# Shot-noise and Heisenberg scaling in Ramsey and Mach–Zehnder interferometry

## Statement

An interferometer that uses $N$ particles in each of $\nu$ runs determines a phase with uncertainty $1/\sqrt{\nu N}$ when the particles are independent. The uncertainty is $1/(N\sqrt{\nu})$ when they are prepared in an equal superposition of all particles in one state and all in the other. The following premises fix the meaning and the range of validity of these statements.

### Premises

**P1. Phase encoding.** Each run uses a fixed number $N$ of particles, each with two orthonormal states $|0\rangle$ and $|1\rangle$. The unknown phase $\phi$, in radians, is imprinted once per run by

$$U(\phi)=e^{i\phi n},\qquad n=\sum_{j=1}^{N}|1\rangle\langle 1|_j . \tag{1}$$

The operator $n$ counts the particles in $|1\rangle$ and has eigenvalues $0,1,\dots,N$.

**P2. Ideal operations.** The preparation and the measurement do not depend on $\phi$. There is no particle loss, decoherence or detection error. The measurement has finitely many outcomes.

**P3. Repetition.** The $\nu$ runs are statistically independent and use the same state, phase and measurement.

**P4. Estimation.** The estimator $\hat\phi$, a function of all recorded outcomes, is locally unbiased at a working point $\phi_0$. With $\mathbb E_\phi$ denoting the mean over outcomes at the true phase $\phi$, this means

$$\mathbb E_{\phi_0}[\hat\phi]=\phi_0,\qquad \frac{d}{d\phi}\mathbb E_\phi[\hat\phi]\bigg|_{\phi_0}=1 . \tag{2}$$

The uncertainty $\delta\phi$ is the standard deviation of $\hat\phi$ at $\phi_0$.

For a measurement with outcome probabilities $p_x(\phi)$, the classical Fisher information is defined as

$$F=\sum_x\frac{(p_x')^2}{p_x}, \tag{3}$$

where the prime denotes $d/d\phi$ and the sum runs over outcomes with $p_x>0$.

### Results

**A. Shot-noise limit.** A particle prepared in $(|0\rangle+|1\rangle)/\sqrt2$ leaves the interferometer in $|0\rangle$ with probability $p=(1+\cos\phi)/2$. For $\sin\phi_0\neq0$ the Fisher information is 1 per particle and $N$ per run of independent particles. The smallest uncertainty is

$$\delta\phi_{\mathrm{SN}}=\frac{1}{\sqrt{\nu N}} . \tag{4}$$

**B. Heisenberg limit.** The Greenberger–Horne–Zeilinger (GHZ) state of $N$ atoms and the N00N state of $N$ photons in two arms are

$$|\mathrm{GHZ}\rangle=\frac{|0\rangle^{\otimes N}+|1\rangle^{\otimes N}}{\sqrt2},\qquad |\mathrm{N00N}\rangle=\frac{|N,0\rangle+|0,N\rangle}{\sqrt2}. \tag{5}$$

Both give the parity signal $\cos N\phi$ at the output. For $\sin N\phi_0\neq0$ the Fisher information is $N^2$ per run, and the smallest uncertainty is

$$\delta\phi_{\mathrm H}=\frac{1}{N\sqrt\nu}. \tag{6}$$

**C. Optimality.** For any measurement, a separable state of the particles has $F\le N$ and an arbitrary state has $F\le N^2$.

**D. Range.** The longest phase interval on which the outcome probabilities identify $\phi$ has length $\pi$ in scheme A and $\pi/N$ in scheme B.

## Proof

### 1. The two interferometers obey the same model

**Ramsey interferometer.** Let $|1\rangle$ lie above $|0\rangle$ by the energy $2\pi\hbar f_0$, and let the atoms be driven by an oscillator of frequency $f_L$. In the frame rotating with the oscillator, the Hamiltonian between the pulses is $H=2\pi\hbar(f_0-f_L)\,n$. Free evolution for the Ramsey time $T$ gives $e^{-iHT/\hbar}=e^{i\phi n}$, which is (1) with

$$\phi=2\pi(f_L-f_0)T .$$

The pulses are taken to be instantaneous. In the basis $(|0\rangle,|1\rangle)$ the first $\pi/2$ pulse acts on each atom as

$$R=e^{-i\pi\sigma_y/4}=\frac1{\sqrt2}\begin{pmatrix}1&-1\\1&1\end{pmatrix},\qquad \sigma_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix}. \tag{7}$$

The second pulse has the opposite drive phase and acts as $R^\dagger$, so that

$$R^\dagger|0\rangle=\frac{|0\rangle-|1\rangle}{\sqrt2},\qquad R^\dagger|1\rangle=\frac{|0\rangle+|1\rangle}{\sqrt2}. \tag{8}$$

The detector then counts the number $k$ of atoms in $|1\rangle$.

**Mach–Zehnder interferometer.** Let $a$ and $b$ be the annihilation operators of the two arms. A photon in arm $a$ is in $|0\rangle$, and a photon in arm $b$ is in $|1\rangle$. If the optical path of $b$ exceeds that of $a$ by $\Delta L$, each photon of wavelength $\lambda$ in $b$ gains the relative phase $\phi=2\pi\Delta L/\lambda$. This is (1) with $n=b^\dagger b$.

The beam splitters are lossless and balanced, with port phases chosen so that they act as $R$ and $R^\dagger$. With $c$ and $d$ the output modes, (8) becomes

$$a^\dagger=\frac{c^\dagger-d^\dagger}{\sqrt2},\qquad b^\dagger=\frac{c^\dagger+d^\dagger}{\sqrt2}. \tag{9}$$

The detector counts the number $k$ of photons in $d$.

The state $|N-l,l\rangle$, with $l$ photons in arm $b$, is identified with the normalised symmetric sum of all $N$-particle strings containing $l$ ones. The operator $n$ has the eigenvalue $l$ on both, so the identification preserves (1). The words "product" and "separable" refer below to the division into particles, for photons as well as atoms.

In scheme B the states (5) are the states just before the phase is imprinted. Their preparation replaces the first pulse or beam splitter, and the readout is unchanged.

### 2. The Cramér–Rao inequality

Let $X$ be the record of all $\nu$ runs and $P(X|\phi)$ its probability. By (1) and the Born rule, $P$ is differentiable in $\phi$. A differentiable non-negative function has zero derivative wherever it vanishes, so records with $P=0$ contribute nothing to the sums below.

Define the score $S=P'/P$. Differentiating $\sum_XP=1$ gives

$$\mathbb E[S]=\sum_XP'=0 .$$

At $\phi_0$, this relation and the second condition in (2) give

$$\mathbb E[(\hat\phi-\phi_0)S]=\sum_X\hat\phi\,P'-\phi_0\sum_XP'=1 .$$

The Cauchy–Schwarz inequality and the first condition in (2) then yield

$$1\le\mathbb E[(\hat\phi-\phi_0)^2]\;\mathbb E[S^2]=(\delta\phi)^2\,\mathbb E[S^2].$$

By P3, $P$ is a product over runs, so $S$ is a sum of $\nu$ independent single-run scores. Each has zero mean and, by (3), mean square $F$. The cross terms in $\mathbb E[S^2]$ therefore vanish and $\mathbb E[S^2]=\nu F$. Hence

$$\delta\phi\ge\frac1{\sqrt{\nu F}} . \tag{10}$$

The same argument shows that Fisher information adds over independent particles within a run.

### 3. Information in a two-valued fringe

Consider a sign $s=\pm1$ with probabilities $p_\pm=(1\pm\cos m\phi)/2$, where $m$ is a positive integer. Then $p_\pm'=\mp(m/2)\sin m\phi$ and $p_+p_-=(\sin^2m\phi)/4$. Since $p_++p_-=1$, definition (3) gives

$$F=\frac{m^2\sin^2m\phi}{4}\left(\frac1{p_+}+\frac1{p_-}\right)=\frac{m^2\sin^2m\phi}{4p_+p_-}=m^2 \tag{11}$$

for $\sin m\phi\neq0$. At a fringe extremum, $\sin m\phi_0=0$, both probabilities have zero derivative. The mean of any function of such signs then has zero derivative too, and (2) cannot be met. This is why results A and B exclude those points.

### 4. Independent particles

A particle that enters in $|0\rangle$ is in $(|0\rangle+|1\rangle)/\sqrt2$ after $R$, and in $(|0\rangle+e^{i\phi}|1\rangle)/\sqrt2$ after the phase. By (8) its final state is

$$R^\dagger U(\phi)R\,|0\rangle=\frac{1+e^{i\phi}}2\,|0\rangle+\frac{e^{i\phi}-1}2\,|1\rangle . \tag{12}$$

The probabilities of the outcomes 0 and 1 are the squared moduli of the amplitudes,

$$p=\frac{1+\cos\phi}2,\qquad q=\frac{1-\cos\phi}2 .$$

This is the fringe of step 3 with $m=1$, so each particle carries Fisher information 1.

For $N$ independent atoms the count $k$ has the binomial distribution

$$P(k|\phi)=\binom Nk q^kp^{N-k}.$$

The same holds for $N$ photons sent into one input port. Their output state is $(A_0c^\dagger+A_1d^\dagger)^N|\mathrm{vac}\rangle/\sqrt{N!}$, where $A_0$ and $A_1$ are the two amplitudes in (12) and $|\mathrm{vac}\rangle$ is the vacuum. The binomial theorem and the relation $(d^\dagger)^k|\mathrm{vac}\rangle=\sqrt{k!}\,|k\rangle_d$, with its counterpart for $c$, give the amplitude $\binom Nk^{1/2}A_0^{N-k}A_1^k$ for $k$ photons in $d$.

Using $p'=-q'$, the score of the count is

$$\frac{d}{d\phi}\ln P(k|\phi)=q'\left(\frac kq-\frac{N-k}p\right)=\frac{q'}{pq}\,(k-Nq).$$

The binomial variance is $Npq$, so the mean square of the score is

$$F=\frac{(q')^2}{p^2q^2}\,Npq=N\,\frac{(\sin^2\phi)/4}{(\sin^2\phi)/4}=N .$$

The total count thus carries as much information as the $N$ separate outcomes. Inserting $F=N$ in (10) gives (4) as a lower bound.

### 5. The GHZ state

The two components of the GHZ state have $n=0$ and $n=N$. Therefore

$$U(\phi)|\mathrm{GHZ}\rangle=\frac{|0\rangle^{\otimes N}+e^{iN\phi}|1\rangle^{\otimes N}}{\sqrt2}.$$

Apply $R^\dagger$ to every atom and consider one output string with $k$ ones. By (8), $|0\rangle^{\otimes N}$ contributes to it with amplitude $(-1)^k2^{-N/2}$, and $|1\rangle^{\otimes N}$ with amplitude $2^{-N/2}$. The total amplitude of the string is

$$2^{-(N+1)/2}\left[(-1)^k+e^{iN\phi}\right].$$

There are $\binom Nk$ such strings, and the bracket has squared modulus $2[1+(-1)^k\cos N\phi]$. Hence

$$P(k|\phi)=2^{-N}\binom Nk\left[1+(-1)^k\cos N\phi\right]. \tag{13}$$

Define the parity as $\Pi=(-1)^k$. The expansions of $(1+1)^N$ and $(1-1)^N$ show that the binomial coefficients with even $k$ and those with odd $k$ each sum to $2^{N-1}$. Summing (13) over each class gives

$$P(\Pi=\pm1)=\frac{1\pm\cos N\phi}2,\qquad \langle\Pi\rangle=\cos N\phi . \tag{14}$$

This is the fringe of step 3 with $m=N$, so $F=N^2$. Distribution (13) is the probability of the corresponding parity multiplied by $2^{1-N}\binom Nk$, a factor independent of $\phi$. The count and the parity consequently have the same score and the same Fisher information. Inserting $F=N^2$ in (10) gives (6) as a lower bound.

The scheme needs all $N$ atoms. For $N\ge2$, tracing one atom out of $U(\phi)|\mathrm{GHZ}\rangle$ removes the cross terms, because $\langle0|1\rangle=0$. The remaining atoms are in an equal mixture of all zeros and all ones, which does not depend on $\phi$ and has $F=0$.

### 6. The N00N state

After the phase shift the N00N state is

$$U(\phi)|\mathrm{N00N}\rangle=\frac{(a^\dagger)^N+e^{iN\phi}(b^\dagger)^N}{\sqrt{2\,N!}}\,|\mathrm{vac}\rangle .$$

Substituting (9) and expanding both powers, which is allowed because $c^\dagger$ and $d^\dagger$ commute, turns this into

$$\frac{2^{-N/2}}{\sqrt{2\,N!}}\sum_{k=0}^N\binom Nk\left[(-1)^k+e^{iN\phi}\right](c^\dagger)^{N-k}(d^\dagger)^k|\mathrm{vac}\rangle .$$

The creation operators produce the normalised number state times $\sqrt{(N-k)!\,k!}$. The amplitude for $k$ photons in $d$ is therefore

$$2^{-(N+1)/2}\binom Nk^{1/2}\left[(-1)^k+e^{iN\phi}\right].$$

Its squared modulus is (13). The parity of the photon number in port $d$ thus obeys (14), and $F=N^2$ as for the atoms.

### 7. Bounds for arbitrary states and measurements

**Pure states.** A general measurement is a set of positive operators $\Lambda_x$ with $\sum_x\Lambda_x=1$. For the state $|\psi_\phi\rangle=e^{i\phi n}|\psi\rangle$ the probabilities are $p_x=\langle\Lambda_x\rangle$, where the brackets denote the expectation value in $|\psi_\phi\rangle$. Put $\Delta n=n-\langle n\rangle$. A number commutes with $\Lambda_x$, so

$$p_x'=i\langle\Lambda_xn-n\Lambda_x\rangle=i\langle\Lambda_x\Delta n-\Delta n\,\Lambda_x\rangle=-2\,\mathrm{Im}\langle\Lambda_x\Delta n\rangle .$$

The Cauchy–Schwarz inequality for the vectors $\Lambda_x^{1/2}|\psi_\phi\rangle$ and $\Lambda_x^{1/2}\Delta n|\psi_\phi\rangle$ gives

$$(p_x')^2\le4\,|\langle\Lambda_x\Delta n\rangle|^2\le4\,p_x\,\langle\Delta n\,\Lambda_x\,\Delta n\rangle .$$

Divide by $p_x$ and sum over the outcomes with $p_x>0$. The terms on the right are non-negative, so that sum may be extended to all outcomes. Completeness of the $\Lambda_x$ then yields

$$F\le4\langle(\Delta n)^2\rangle=4\,\mathrm{Var}\,n . \tag{15}$$

The variance does not depend on $\phi$, because $U(\phi)$ commutes with $n$.

In a product state, $n$ is a sum of $N$ independent variables with values 0 and 1. If particle $j$ is in $|1\rangle$ with probability $r_j$, then

$$\mathrm{Var}\,n=\sum_{j=1}^Nr_j(1-r_j)\le\frac N4 ,$$

and (15) gives $F\le N$.

In an arbitrary pure state, every eigenvalue of $n$ lies within $N/2$ of the value $N/2$. Thus

$$\mathrm{Var}\,n=\left\langle\left(n-\tfrac N2\right)^2\right\rangle-\left(\langle n\rangle-\tfrac N2\right)^2\le\frac{N^2}4 ,$$

and $F\le N^2$. Equality in the variance bound requires all the weight to lie on $n=0$ and $n=N$, in equal parts. Up to a relative phase of the two components, these are the states (5).

**Mixed states.** Let the state be a mixture of pure states with weights $w_i$ that do not depend on $\phi$. Then $p_x=\sum_iw_ip_{x,i}$, and the Cauchy–Schwarz inequality gives

$$\Big(\sum_iw_ip_{x,i}'\Big)^2\le\Big(\sum_iw_ip_{x,i}\Big)\sum_iw_i\frac{(p_{x,i}')^2}{p_{x,i}} .$$

Dividing by $p_x$ and summing over $x$ yields $F\le\sum_iw_iF_i$, where $F_i$ belongs to the $i$th pure state. A separable state is by definition a mixture of pure product states, so it has $F\le N$. Any state is a mixture of pure states, so it has $F\le N^2$. This proves C. It also follows that a Fisher information above $N$ implies entanglement between the particles.

### 8. An estimator that attains the bounds

Both schemes deliver $M$ independent signs with mean $\cos m\phi$. In scheme A each particle gives a sign, $+1$ for the outcome 0 and $-1$ for the outcome 1, so $m=1$ and $M=\nu N$. In scheme B each run gives one parity, so $m=N$ and $M=\nu$. In either case the average $\bar s$ of the signs can be computed from the counts $k$. Since $s^2=1$,

$$\mathbb E_\phi[\bar s]=\cos m\phi,\qquad \mathrm{Var}\,\bar s=\frac{1-\cos^2m\phi}{M}=\frac{\sin^2m\phi}M . \tag{16}$$

For $\sin m\phi_0\neq0$ define

$$\hat\phi=\phi_0-\frac{\bar s-\cos m\phi_0}{m\sin m\phi_0}. \tag{17}$$

By (16) its mean equals $\phi_0$ at $\phi=\phi_0$. The derivative of the mean is $\sin m\phi/\sin m\phi_0$, which equals 1 there. The estimator therefore satisfies (2), and its uncertainty is

$$\delta\phi=\frac{\sqrt{\mathrm{Var}\,\bar s}}{m\,|\sin m\phi_0|}=\frac1{m\sqrt M}. \tag{18}$$

This is (4) for scheme A and (6) for scheme B. Both bounds are attained for every $\nu$, which completes the proof of A and B. At equal $N$ and $\nu$, the entangled scheme lowers the uncertainty by the factor $\sqrt N$.

### 9. Range of the estimate

The outcome probabilities depend on the phase through $\cos m\phi$. This function is monotonic between neighbouring extrema, which are $\pi/m$ apart, so it identifies $\phi$ on such an interval. Any longer interval has an extremum in its interior. The cosine is symmetric about that extremum, so the interval contains distinct phases with identical probabilities, which no number of runs can distinguish. Setting $m=1$ and $m=N$ proves D.

Within the interval, the bias of (17) follows from (16). Choose the mid-fringe working point $\phi_0=\pi/(2m)$ and let the true phase be $\phi_0+\varepsilon$. Then $\hat\phi=\phi_0-\bar s/m$ and $\mathbb E[\bar s]=-\sin m\varepsilon$, so

$$\mathbb E[\hat\phi]=\phi_0+\frac{\sin m\varepsilon}m .$$

Taylor's theorem gives $|\sin x-x|\le|x|^3/6$, so the magnitude of the bias is at most $m^2|\varepsilon|^3/6$. It does not exceed the uncertainty (18) provided that

$$|\varepsilon|\le\varepsilon_*=\frac1m\left(\frac6{\sqrt M}\right)^{1/3}. \tag{19}$$

## Numerical illustration: a caesium fountain clock

Consider a model of a caesium fountain clock that obeys P1–P4, with $N$ = 10⁶ atoms per run and a Ramsey time $T$ = 0.5 s. The model has an assumed transition frequency $f_0$ = 9.2 GHz, an assumed cycle time $T_c$ = 1 s per run and an assumed averaging time $\tau$ = 10⁴ s. The number of runs is then $\nu=\tau/T_c$ = 1.0 × 10⁴. The oscillator frequency $f_L$ is taken as known and constant, and each scheme is operated at mid-fringe. The figures below are those of this model.

Since $\phi=2\pi(f_L-f_0)T$, a phase uncertainty corresponds to the frequency uncertainty $\delta f=\delta\phi/(2\pi T)$. Equations (4) and (6) give

$$\frac{\delta f_{\mathrm{SN}}}{f_0}=\frac1{2\pi f_0T}\sqrt{\frac{T_c}{N\tau}},\qquad \frac{\delta f_{\mathrm H}}{f_0}=\frac1{2\pi f_0TN}\sqrt{\frac{T_c}{\tau}} . \tag{20}$$

The phase interval $\pi/m$ corresponds to a frequency interval of width $1/(2mT)$, and the tolerance (19) to a frequency offset $\varepsilon_*/(2\pi T)$.

| Quantity | Independent atoms | GHZ state |
|---|---|---|
| Fisher information per run | 1.0 × 10⁶ | 1.0 × 10¹² |
| $\delta\phi$, one run (rad) | 0.0010 | 1.0 × 10⁻⁶ |
| $\delta f$, one run (Hz) | 3.18 × 10⁻⁴ | 3.18 × 10⁻⁷ |
| $\delta f/f_0$, one run | 3.46 × 10⁻¹⁴ | 3.46 × 10⁻¹⁷ |
| $\delta\phi$, $\nu$ runs (rad) | 1.0 × 10⁻⁵ | 1.0 × 10⁻⁸ |
| $\delta f/f_0$, $\nu$ runs | 3.46 × 10⁻¹⁶ | 3.46 × 10⁻¹⁹ |
| Unambiguous frequency interval (Hz) | 1.0 | 1.0 × 10⁻⁶ |
| Offset $\varepsilon_*/(2\pi T)$, $\nu$ runs (Hz) | 0.0125 | 1.25 × 10⁻⁷ |

The GHZ state lowers the uncertainty by the factor $\sqrt N$ = 1000. To match its result, independent atoms need $N$ times as many runs, an averaging time of 1.0 × 10¹⁰ s.

The GHZ scheme in turn requires the phase to be known beforehand to within $\pi/(2N)$ = 1.57 × 10⁻⁶ rad of the working point. The shot-noise uncertainty after $\nu$ runs, 1.0 × 10⁻⁵ rad, is larger than this half-width. By (4), independent atoms bring their uncertainty down to the half-width after $4N/\pi^2$ = 4.05 × 10⁵ runs, which take 4.05 × 10⁵ s.

Up to what atom number can independent atoms locate the phase well enough for the GHZ scheme to take over? The plot shows the uncertainties (4) and (6) against $N$ at fixed $\nu$ = 1.0 × 10⁴, together with the half-width $\pi/(2N)$: the shot-noise uncertainty falls as $1/\sqrt N$, while the GHZ uncertainty and the half-width both fall as $1/N$. The shot-noise uncertainty stays below the half-width only up to $N=\pi^2\nu/4$ = 2.5 × 10⁴, and the model clock, with $N$ = 10⁶, lies beyond this crossing.

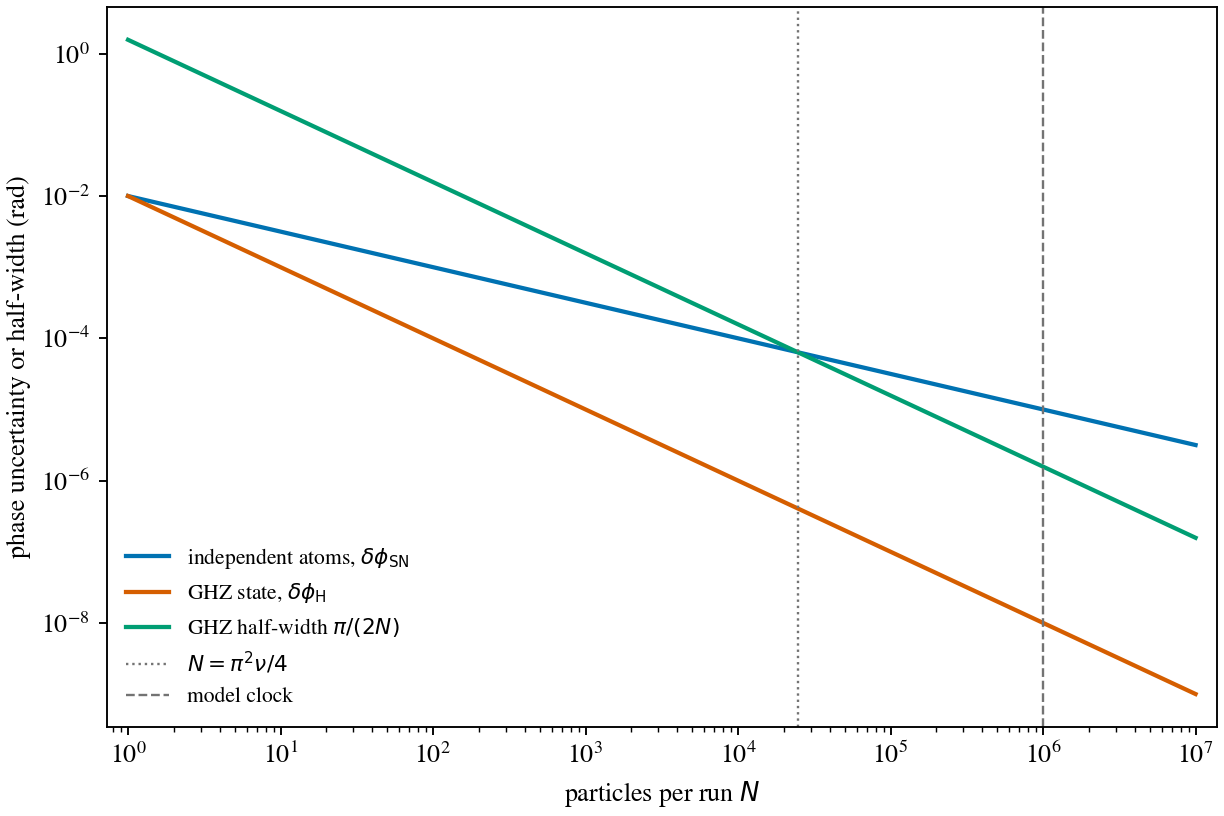

